How does the field select the fluxon lattice in a long Josephson junction, and why does the spacing diverge logarithmically at Hc1?

I am studying a long Nb Josephson junction in a parallel magnetic field near its lower critical field Hc1. The equilibrium phase φ(x) is supposed to minimize the spatial mean of

f = (φ′ − q)²/2 + m²(1 − cos φ),

with q proportional to the field. But q drops out of the Euler–Lagrange equation, so I do not see how the field can pick a solution. How does one derive the threshold at which fluxons enter, the profile and period of the chain above it, and the logarithmic divergence of the period? Can one show that the result is the global minimum? I would also like to see the scales for one set of junction parameters.

Answer

The field couples to the phase through the term −qφ′, which is a total derivative. It leaves the differential equation unchanged but lowers the energy by 2πq for every advance of φ by 2π, so it selects among the solutions by their density of such turns. Completing a square turns this observation into a lower bound on the energy of any profile, and the profile that attains the bound is the soliton lattice.

1. Premises and the energy functional

(a) A barrier of thickness t lies parallel to the xy plane between two identical superconductors, which fill the space on either side and obey the London equation with penetration depth λ. The junction is uniform and infinitely long in x, and nothing depends on y.

(b) A fixed field H ≥ 0 is applied along y. The state is static, thermal fluctuations are left out, and equilibrium is the minimum of the Gibbs energy at fixed H.

(c) The barrier carries the current density j_c sin φ, where φ is the gauge-invariant phase difference. Its coupling energy per unit area is then (Φ₀j_c/2π)(1 − cos φ), with Φ₀ = h/2e. Units are SI.

(d) The phase varies slowly on the scale λ, so derivatives along x are dropped from the London equation.

Let B(x) be the induction in the barrier. By (a) and (d), the induction at depth z in either electrode is B e^(−z/λ). The flux per unit length of junction is therefore BD, where D = t + 2λ is the magnetic thickness.

Take a loop that crosses the barrier at x and at x + dx and closes deep in the electrodes, where the current vanishes. The order parameters are single-valued, so the change of φ between the two crossings is 2π/Φ₀ times the enclosed flux. With the sign of φ chosen accordingly,

φ′ = 2πBD/Φ₀.   (1)

By Ampère's law the screening current density has magnitude J = (B/μ₀λ) e^(−z/λ). Its kinetic energy density μ₀λ²J²/2 equals the magnetic energy density at the same depth, and their sum (B²/μ₀) e^(−2z/λ) integrates to B²λ/2μ₀ for each electrode. The barrier adds B²t/2μ₀, which makes DB²/2μ₀ in all. The Gibbs energy per unit area is thus

DB²/2μ₀ − HBD + (Φ₀j_c/2π)(1 − cos φ).

Adding the constant μ₀H²D/2 turns the first two terms into D(B − μ₀H)²/2μ₀. Eliminating B with (1) then gives the energy per unit area as εf, with

f = (φ′ − q)²/2 + V(φ),   V = m²(1 − cos φ) = 2m² sin²(φ/2),   (2)

ε = (Φ₀/2π)²/(μ₀D),   m² = 2πμ₀Dj_c/Φ₀,   q = 2πμ₀HD/Φ₀.   (3)

The length λ_J = 1/m is the Josephson length. The quantity to be minimized is

⟨f⟩ = lim (1/X) ∫ f dx, taken over −X/2 < x < X/2 as X → ∞,   (4)

where the lower limit is meant if the limit does not exist. Any continuous, piecewise smooth φ(x) is admitted, with no condition on its end values or its number of turns. A profile is called periodic if it repeats after some distance up to an added multiple of 2π.

2. Stationary profiles and the single fluxon

The Euler–Lagrange equation of (2) is the static sine-Gordon equation φ″ = m² sin φ. Multiplying it by φ′ and integrating shows that φ′²/2 − V(φ) is a constant C. For C ≥ 0 the increasing solutions obey

φ′ = p_C(φ),   where p_C(φ) = √(2[C + V(φ)]).   (5)

Define two integrals over one turn, 0 ≤ φ ≤ 2π:

S(C) = ∫ p_C dφ,   L(C) = ∫ dφ/p_C.   (6)

For C > 0 the function p_C is positive and 2π-periodic. Since dx = dφ/p_C, the phase advances by 2π over each distance L, so L is the period. Differentiating under the integral sign, with ∂p_C/∂C = 1/p_C, gives

dS/dC = L > 0.   (7)

For C = 0, equation (5) reads φ′ = 2m sin(φ/2) on 0 < φ < 2π. Separating variables gives ln tan(φ/4) = mx when the centre is put at x = 0, that is

φ = 4 arctan e^(mx),   φ′ = 2m/cosh(mx).   (8)

This soliton makes one turn, so by (1) it carries one flux quantum: it is the fluxon. Along it V = φ′²/2, and its energy relative to the state φ = 0, which has f = q²/2, is

∫ (f − q²/2) dx = ∫ (φ′² − qφ′) dx = S(0) − 2πq.

Here S(0) is the integral of 2m sin(φ/2) over one turn, which is 8m. The energy 8m − 2πq of one fluxon changes sign at

q_c = 4m/π.   (9)

3. The global minimum

Both parts of the proof use one fact. Let w(φ) be continuous and 2π-periodic, with zero integral over one turn. Its antiderivative W(φ) is then periodic and hence bounded. The integral of w(φ)φ′ over any interval of x is the difference of two values of W, so after division by X it tends to zero. Thus ⟨w(φ)φ′⟩ = 0 for every profile.

First let 0 ≤ q ≤ q_c, and put r = q/q_c ≤ 1. Since V = p₀²/2, where p₀ is p_C at C = 0, the inequality (|φ′| − p₀)² ≥ 0 gives

φ′²/2 + V ≥ p₀|φ′| ≥ r p₀φ′.

Subtracting qφ′ from both ends,

f − q²/2 ≥ (r p₀ − q)φ′.

The integral of r p₀ − q over one turn is 8mr − 2πq = 0, so the right side has zero mean. Hence ⟨f⟩ ≥ q²/2 for every profile, and φ = 0 attains this value. For q < q_c a periodic profile with n ≠ 0 net turns per period lies strictly higher, because its excess energy per period is at least 8m|n| − 2πqn > 0. The phase stays locked in a minimum of V. This is the commensurate state, and by (1) it has B = 0.

Now let q > q_c. For any C > 0, expanding the square and using p_C²/2 = C + V verifies the identity

f = (φ′ − p_C)²/2 + (p_C − q)φ′ + q²/2 − C.   (10)

Choose C so that p_C − q has zero integral over one turn:

S(C) = 2πq.   (11)

The function S is continuous, starts from S(0) = 2πq_c, increases strictly by (7), and is unbounded because p_C ≥ √C. Equation (11) therefore has one root C > 0 for each q > q_c. With this C the middle term of (10) has zero mean, and

⟨f⟩ = ⟨(φ′ − p_C)²⟩/2 + q²/2 − C.

The first term is non-negative and vanishes for the solution of (5). The global minimum is therefore

⟨f⟩_min = q²/2 − C.   (12)

For a periodic profile the mean square vanishes if and only if φ′ = p_C(φ) throughout, so among periodic profiles the minimizer is unique up to a translation. Equation (11) is the missing selection rule: the field fixes the integration constant that the Euler–Lagrange equation leaves free.

4. The solution in elliptic functions

Let k be the modulus, 0 < k < 1, and k′ = √(1 − k²) the complementary modulus; this prime is not a derivative. With Δ(θ) = √(1 − k² sin²θ), the complete elliptic integrals are

K = ∫ dθ/Δ,   E = ∫ Δ dθ,   both over 0 ≤ θ ≤ π/2.

The Jacobi amplitude θ = am(u, k) is the inverse of the function u(θ) obtained by integrating 1/Δ from 0 to θ. Its derivative with respect to u is dn(u, k) = Δ(am(u, k)).

Trade C for k by writing

C = 2m²k′²/k²,   (13)

which maps 0 < k < 1 one-to-one onto C > 0, and substitute φ = π + 2θ. Then V = 2m² cos²θ and

p_C² = 4m²(k′²/k² + cos²θ) = (4m²/k²)(1 − k² sin²θ).

Equation (5) becomes dθ/dx = (m/k)Δ(θ). Placing θ = 0 at x = 0 and using the definition of the amplitude,

φ(x) = π + 2·am(mx/k, k),   φ′ = (2m/k) dn(mx/k, k).   (14)

One turn of φ corresponds to −π/2 ≤ θ ≤ π/2, with dφ = 2 dθ. Since Δ is even, the integrals (6) are S = 4(2m/k)E = 8mE/k and

L = 4(k/2m)K = 2kK/m.   (15)

The selection rule (11) now reads

E(k)/k = πq/(4m) = q/q_c.   (16)

Equations (14) to (16) solve the problem above threshold: (16) gives k, and k gives the profile and the period. As q rises from q_c to infinity, C rises from zero to infinity and k falls from 1 to 0. By (6), L decreases continuously as C grows. The mean gradient 2π/L thus varies continuously with q, and this is the incommensurate state. At k = 1 the amplitude is am(u, 1) = 2 arctan e^u − π/2, so each step of (14) tends to the single fluxon (8) as q falls to q_c.

5. The logarithm at the threshold

Write δ = (q − q_c)/q_c and ℓ = mL. The limit δ → 0 is the limit k′ → 0. With ψ = π/2 − θ, the integrand of K is 1/√(k′² + k² sin²ψ). Split the range at ψ₀ = √k′, so that k′ ≪ ψ₀ ≪ 1 in the limit.

Below ψ₀, replace k sin ψ by ψ. This part is arsinh(ψ₀/k′), which approaches ln(2ψ₀/k′). Above ψ₀, drop k′ against k sin ψ and put k = 1. This part is ln cot(ψ₀/2), which approaches ln(2/ψ₀). The splitting point cancels in the sum. With the order of the remainder taken from the standard expansion of K in powers of k′²,

K = ln(4/k′) + O(k′² ln(1/k′)).   (17)

Since k = 1 + O(k′²), equations (15) and (17) give ℓ = ln(16/k′²) up to a term of order ℓe^(−ℓ). Using (13), this is ℓ = ln(32m²/C) to the same order, or

C = 32m² e^(−ℓ) [1 + O(ℓe^(−ℓ))].   (18)

To connect ℓ with the field, note that (11) and (9) give S(C) − S(0) = 2π(q − q_c) = 8mδ. By (7) the same difference is the integral of L over the constant from 0 to C. Inserting L ≃ (1/m) ln(32m²/C) and integrating the logarithm,

8mδ ≃ (C/m)[ln(32m²/C) + 1].

With (18) this becomes

δ = 4(ℓ + 1) e^(−ℓ) [1 + O(ℓe^(−ℓ))].   (19)

Taking logarithms gives ℓ = ln(4/δ) + ln(ℓ + 1) + o(1), where o(1) vanishes as δ → 0. Because ln(ℓ + 1)/ℓ → 0, the ratio of ℓ to ln(1/δ) tends to 1. Therefore ln(ℓ + 1) = ln ln(1/δ) + o(1), and

mL = ln(1/δ) + ln ln(1/δ) + ln 4 + o(1).   (20)

To leading order the period diverges as L ≃ (1/m) ln[q_c/(q − q_c)]. The ratio of L to this leading term tends to 1, while their difference grows as the double logarithm.

The reduced period ℓ = mL is plotted against δ on a logarithmic axis, in which form it depends on no junction parameter. The root of δ = 4(ℓ + 1) e^(−ℓ), the leading term of (19), follows the exact result of (15) and (16) closely and rises visibly above it only as δ approaches 1. The leading logarithm ln(1/δ) has nearly the right slope at small δ but lies below the exact curve, by a gap that widens slowly as δ falls.

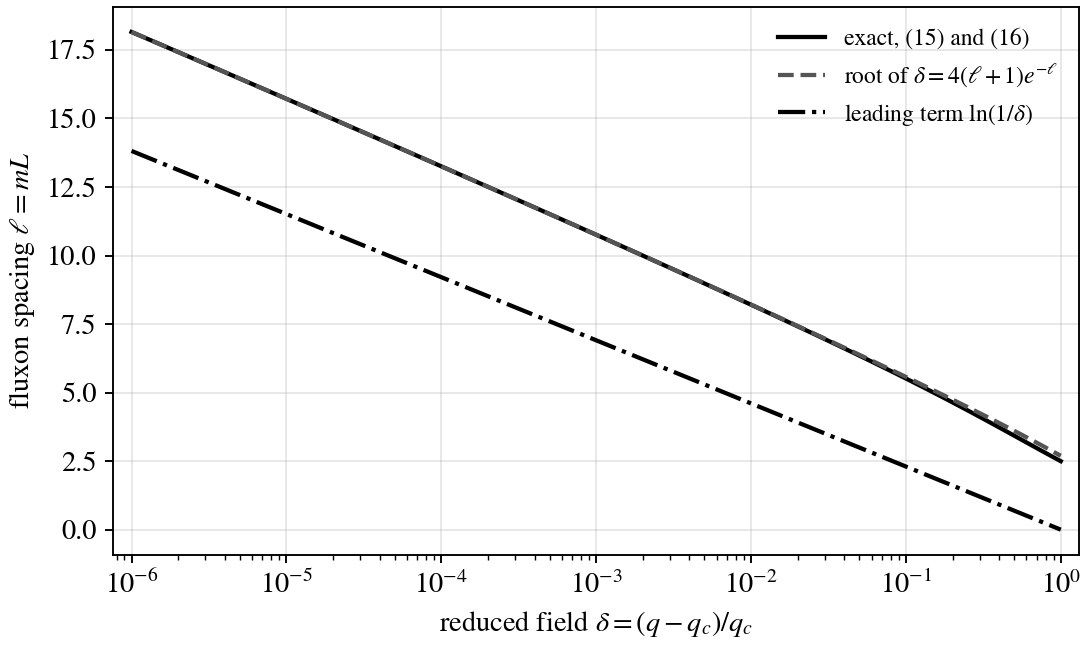

6. The logarithm as a balance of energies

Take the lattice (14) with any period L, not necessarily the best one. The square in (10) vanishes on it, so integrating (10) over one period gives

∫ (f − q²/2) dx = U − 2πq,   with U = S − CL.

U is the energy per fluxon without the field term. By (7), dU = L dC − L dC − C dL, so dU/dL = −C. This is negative at every spacing: the fluxons repel one another.

As L → ∞, the product CL tends to zero by (18), and U tends to S(0) = 8m. Integrating dU/dL = −C inward from infinite spacing with (18),

U ≃ 8m + 32m e^(−mL).   (21)

The dilute chain therefore has the mean energy

⟨f⟩ − q²/2 ≃ [32m e^(−mL) − 8mδ]/L.

Setting the derivative with respect to L to zero gives δ = 4(mL + 1) e^(−mL), which is the leading term of (19). Each fluxon gains an energy linear in δ and pays a repulsion exponentially small in the spacing. Balancing the two makes the spacing logarithmic in δ.

7. Critical field, induction and the nature of the transition

Since q is proportional to H by (3), the threshold (9) is the field

Hc1 = 2Φ₀/(π²μ₀Dλ_J) = (4/π) j_c λ_J,   (22)

and δ = H/Hc1 − 1. The energy of an isolated fluxon per unit length along y, without the field term, is 8εm, which equals Φ₀Hc1.

From (1) and (3), B/(μ₀Hc1) = φ′/q_c. Inserting (14),

B(x) = (π/2k) μ₀Hc1 dn(mx/k, k).   (23)

The function dn runs between 1 and k′. The induction is thus B_max = πμ₀Hc1/(2k) at the centre of a fluxon and B_min = k′B_max midway between two fluxons.

Each period holds one flux quantum, so ⟨B⟩ = Φ₀/(DL). Equations (15) and (16) give qL = 8EK/π, and therefore

⟨B⟩/(μ₀Hc1) = π²/(2ℓ),   ⟨B⟩/(μ₀H) = 2π/(qL) = π²/(4EK).   (24)

The Cauchy–Schwarz inequality applied to √Δ and 1/√Δ gives EK > π²/4 for k > 0, so ⟨B⟩ < μ₀H. As k → 0, both E and K tend to π/2, and ⟨B⟩/(μ₀H) tends to 1. At the other end, (20) and (24) show that ⟨B⟩ falls to zero as 1/ln(1/δ) when H falls to Hc1.

Differentiating (11) with the help of (7) gives dC/dq = 2π/L. By (12), the slope of the minimum energy is then q − 2π/L above the threshold, and it is q below. Both C and 2π/L vanish at q_c, so the energy and its first derivative are continuous. The commensurate–incommensurate transition is continuous.

The second derivative contains the slope χ = d⟨B⟩/d(μ₀H) = d(2π/L)/dq. The standard formulas dE/dk = (E − K)/k and dK/dk = (E − k′²K)/(kk′²) give

d(kK)/dk = E/k′²,   d(E/k)/dk = −K/k².

Hence d(2π/L)/dk = −πmE/(k²k′²K²) and dq/dk = −4mK/(πk²). Their ratio is

χ = π²E/(4k′²K³).   (25)

Near the threshold E → 1, K ≃ ℓ/2 and, by (19), k′² ≃ 16e^(−ℓ) ≃ 4δ/(ℓ + 1). So χ ≃ π²(ℓ + 1)/(2δℓ³), which diverges as 1/[δ ln²(1/δ)]. The mean induction leaves zero continuously but with a vertical tangent.

8. Numerical illustration

Represent the Nb junction by a model with the assumed parameters λ = 90 nm, t = 2 nm and j_c = 1000 A/cm². The numbers below belong to this model and are not measured properties of Nb.

The magnetic thickness is D = 182 nm. Equation (3) gives λ_J = 12.0 μm, and (22) gives μ₀Hc1 = 0.192 mT. An isolated fluxon has the energy 8εm = 3.16 × 10⁻¹³ J/m.

Set the field above the threshold by δ = 0.01. Solving (16) gives k = 0.99783 and k′ = 0.0658, with K = 4.111 and E = 1.0078. By (15) the fluxons are L = 98.4 μm apart. By (23) the induction oscillates between B_max = 0.302 mT and B_min = 0.0199 mT. Its mean is ⟨B⟩ = 0.115 mT, which is the fraction 0.595 of μ₀H, and the slope (25) is χ = 8.27.

For a range of fields, the following lines compare ℓ from (15) and (16) with the root ℓ_a of δ = 4(ℓ_a + 1) e^(−ℓ_a) and with the leading logarithm.

δ = 0.000001:  L = 218 μm,  ℓ = 18.15,  ℓ_a = 18.15,  ln(1/δ) = 13.82

δ = 0.0001:  L = 159 μm,  ℓ = 13.25,  ℓ_a = 13.25,  ln(1/δ) = 9.21

δ = 0.01:  L = 98.4 μm,  ℓ = 8.20,  ℓ_a = 8.21,  ln(1/δ) = 4.61

δ = 0.1:  L = 66.1 μm,  ℓ = 5.51,  ℓ_a = 5.57,  ln(1/δ) = 2.30

By (14) the phase varies on the length kλ_J, so premise (d) requires λ ≪ kλ_J. The ratio λ/(kλ_J) is at most 0.0077 in these four lines.

In the first three lines ℓ_a agrees with ℓ to better than 1 %. The leading logarithm lies below ℓ in all four, since it omits the positive term ln[4(ℓ + 1)]. Lowering δ from 0.01 to 0.000001 lengthens the fluxon spacing by a factor of 2.21.